\section*{Worst delay between neighbouring shots}

An electron-beam shot leaves heat in the wafer, and this heat reaches the neighbouring shot position after a delay. The five problems below find the delay at which the neighbour is warmest, the temperature rise at that moment, and what both mean for a write order.

\textbf{Premises and symbols.} The wafer is a half-space $z\ge 0$ with constant thermal conductivity $K$ and constant heat capacity per volume $\rho c$. Its thermal diffusivity is $\kappa=K/(\rho c)$. Heat moves by conduction, no heat leaves through the surface $z=0$, and the wafer starts at a uniform temperature. The symbol $u$ is the temperature rise above that start, caused by one earlier shot of heat $E$. The letter $e$ is the base of natural logarithms.

\subsection*{Problem 1: The rise after a compact shot}

Heat $E$ is released at time $t=0$ at one point of the surface. Find the rise at distance $R$ from that point.

\textbf{Solution.} The rise must obey the heat equation, which for a field that depends on $R$ and $t$ reads
\begin{equation}
\frac{\partial u}{\partial t}=\kappa\left(\frac{\partial^2 u}{\partial R^2}+\frac{2}{R}\frac{\partial u}{\partial R}\right).
\end{equation}
Try $u=B\,t^{-3/2}e^{-R^2/(4\kappa t)}$ with a constant $B$. The time derivative is
\begin{equation}
\frac{\partial u}{\partial t}=\left(\frac{R^2}{4\kappa t^2}-\frac{3}{2t}\right)u .
\end{equation}
The first space derivative is $\partial u/\partial R=-Ru/(2\kappa t)$. A second differentiation gives
\begin{equation}
\frac{\partial^2 u}{\partial R^2}+\frac{2}{R}\frac{\partial u}{\partial R}
=\left(\frac{R^2}{4\kappa^2t^2}-\frac{3}{2\kappa t}\right)u .
\end{equation}
Multiplied by $\kappa$, this equals the time derivative, so the heat equation holds.

The surface condition holds too: $\partial u/\partial z=-zu/(2\kappa t)$ vanishes at $z=0$, so no heat crosses the surface.

The constant $B$ follows from the energy. A half-space contains half of each spherical shell, with volume $2\pi R^2\,dR$, hence
\begin{equation}
E=\rho c\int_0^\infty 2\pi R^2\,u\,dR=\frac{\rho c\,B}{2}\,(4\pi\kappa)^{3/2}.
\end{equation}
As $t\to0$ the rise vanishes at every $R>0$ while the total heat stays $E$, which is the required point release. The result is
\begin{equation}
u(R,t)=\frac{2E}{\rho c\,(4\pi\kappa t)^{3/2}}\;e^{-R^2/(4\kappa t)} .
\end{equation}

\subsection*{Problem 2: The worst delay and the peak rise}

A neighbouring shot position lies on the surface at distance $r$. At which delay $t_*$ is its rise largest, and how large is it?

\textbf{Solution.} Set $R=r$ and differentiate the logarithm of the rise:
\begin{equation}
\frac{\partial \ln u}{\partial t}=\frac{r^2}{4\kappa t^2}-\frac{3}{2t}
=\frac{3}{2t^2}\left(\frac{r^2}{6\kappa}-t\right).
\end{equation}
The derivative is positive before $r^2/(6\kappa)$ and negative after it. The rise therefore has a single maximum, at
\begin{equation}
t_*=\frac{r^2}{6\kappa}.
\end{equation}
At this delay $4\pi\kappa t_*=2\pi r^2/3$ and the exponent is $-3/2$. Inserting both gives
\begin{equation}
u_*=\frac{2E}{\rho c}\left(\frac{3}{2\pi r^2}\right)^{3/2}e^{-3/2}
=\frac{2E}{\rho c\,r^3}\left(\frac{3}{2\pi e}\right)^{3/2}.
\end{equation}
At fixed $\rho c$, the conductivity sets the time of the peak but not its height. Twice the spacing makes the worst delay four times as long and the peak rise eight times smaller.

\subsection*{Problem 3: Delays near the worst one}

Express the rise at any delay as a fraction of the peak. Between which delays does it exceed half the peak? Does it help more to shorten the delay or to lengthen it by the same factor, starting from $t_*$?

\textbf{Solution.} Let $x=t/t_*$. Since $r^2/(4\kappa t)=3/(2x)$, the ratio of the rise to its peak is
\begin{equation}
h(x)=\frac{u(r,xt_*)}{u_*}=x^{-3/2}\exp\left[\frac32\left(1-\frac1x\right)\right].
\end{equation}
This function climbs from 0 to 1 as $x$ goes from 0 to 1, then falls back towards 0. The equation $h(x)=1/2$ thus has one root on each side of the peak. Numerical solution gives
\begin{equation}
x_1=0.436,\qquad x_2=3.14.
\end{equation}
The rise exceeds half its peak for delays between $x_1t_*$ and $x_2t_*$.

To compare the two changes, take a factor $\lambda>1$ and define
\begin{equation}
D(\lambda)=\ln\frac{h(\lambda)}{h(1/\lambda)}=\frac32\left(\lambda-\frac1\lambda\right)-3\ln\lambda .
\end{equation}
Here $D(1)=0$ and
\begin{equation}
\frac{dD}{d\lambda}=\frac32\left(1-\frac1\lambda\right)^2>0 ,
\end{equation}
so $h(\lambda)>h(1/\lambda)$. Starting from the worst delay, shortening by a given factor lowers the rise more than lengthening by that factor. For a factor of 2, the remaining fractions of the peak are 0.631 after shortening and 0.748 after lengthening.

\subsection*{Problem 4: A shot with finite size and duration}

The heat is now released inside the wafer, within a distance $a<r$ of the shot centre on the surface, and during the interval from 0 to $\tau$. Bound the time and the height of the peak at the neighbour.

\textbf{Solution.} First take a small heat $dE$ released at depth $d$. An equal mirror source at height $d$ above the surface makes the field even in $z$, so no heat crosses $z=0$. Each source contributes the full-space rise, which has the form found in Problem 1 without the factor 2. A surface point is equally far from both sources, so their sum restores the factor 2. The formula for $u(R,t)$ thus holds at the surface for buried heat, with $R$ the straight distance to the source.

By the triangle inequality, each part of the heat has $r-a\le R\le r+a$. A part released at time $s$ contributes nothing before $s$, rises until $s+R^2/(6\kappa)$, and then falls. Before the earliest of these peaks no contribution falls, and after the latest all of them fall. The time $t_m$ of the total maximum, counted from the start of the shot, therefore obeys
\begin{equation}
\frac{(r-a)^2}{6\kappa}\le t_m\le\frac{(r+a)^2}{6\kappa}+\tau .
\end{equation}
No contribution exceeds its own peak, and that peak is highest for the smallest distance. Summing over all parts gives
\begin{equation}
u_{\max}\le\frac{2E}{\rho c\,(r-a)^3}\left(\frac{3}{2\pi e}\right)^{3/2}.
\end{equation}
For $a\to0$ and $\tau\to0$ the time bounds close on $t_*$, and the height bound becomes $u_*$.

\subsection*{Problem 5: Choosing a write order on silicon}

Shots lie 100 $\mu$m apart on silicon and use electrons of 50 keV. Each shot is a square of side 5 $\mu$m with a dose of 1 C/m$^2$, written with a current of 10 $\mu$A. Three write orders reach the neighbour after 10, 20 and 200 $\mu$s. Find the worst delay and compare the orders.

\textbf{Data.} The compiled conductivity is $K=130$ W/(m\,K) (Ioffe Institute). The model further uses an assumed heat capacity $\rho c=1.6$ J/(cm$^3$\,K), an assumed share 0.8 of the beam energy that becomes heat in the wafer, and an assumed heat region of radius $a=20$ $\mu$m.

\textbf{Solution.} The charge per shot is dose times area, $Q=25$ pC. The shot lasts $\tau=Q/I=2.50$ $\mu$s, where $I$ is the current. The number of electrons times the energy of each, times the heat share, gives $E=1$ $\mu$J.

The diffusivity is $\kappa=K/(\rho c)=0.812$ cm$^2$/s. The compact-shot formulas of Problem 2 then yield
\begin{equation}
t_*=20.5\ \mu\mathrm{s},\qquad u_*=92.0\ \mathrm{mK}.
\end{equation}
By Problem 3, the rise exceeds half this peak for delays from 8.95 to 64.4 $\mu$s. The formula for $u(r,t)$ gives for the three orders:

\begin{center}
\begin{tabular}{cc}
Delay ($\mu$s) & Rise from the earlier shot (mK)\\
\hline
10 & 55.9\\
20 & 92.0\\
200 & 11.6
\end{tabular}
\end{center}

Going from the first order to the second lengthens the delay and yet warms the neighbour more, because the delay moves towards $t_*$. The third order lies beyond the half-peak window and gives the smallest rise of the three.

The rise $u(r,t)$ at the neighbour is plotted against the delay $t$, on a logarithmic time axis, for a compact shot with $E=1$ $\mu$J, $r=100$ $\mu$m and $\kappa=0.812$ cm$^2$/s. The first write order lies on the rising side of the curve, the second almost at the peak, and the third far down the falling side, below the line at half the peak.

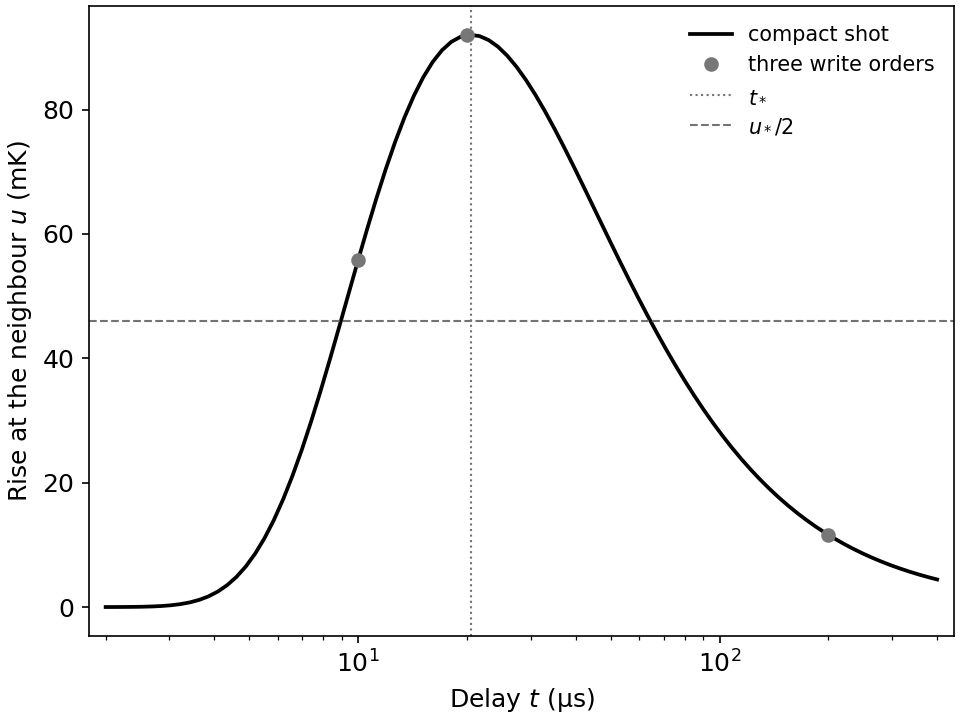

The finite size and duration enter through Problem 4. The peak falls between 13.1 and 32.0 $\mu$s after the start of the earlier shot, and its height is at most 180 mK. The second order places the neighbour inside this interval. Of the three orders, the compact-shot model selects the one with a delay of 200 $\mu$s.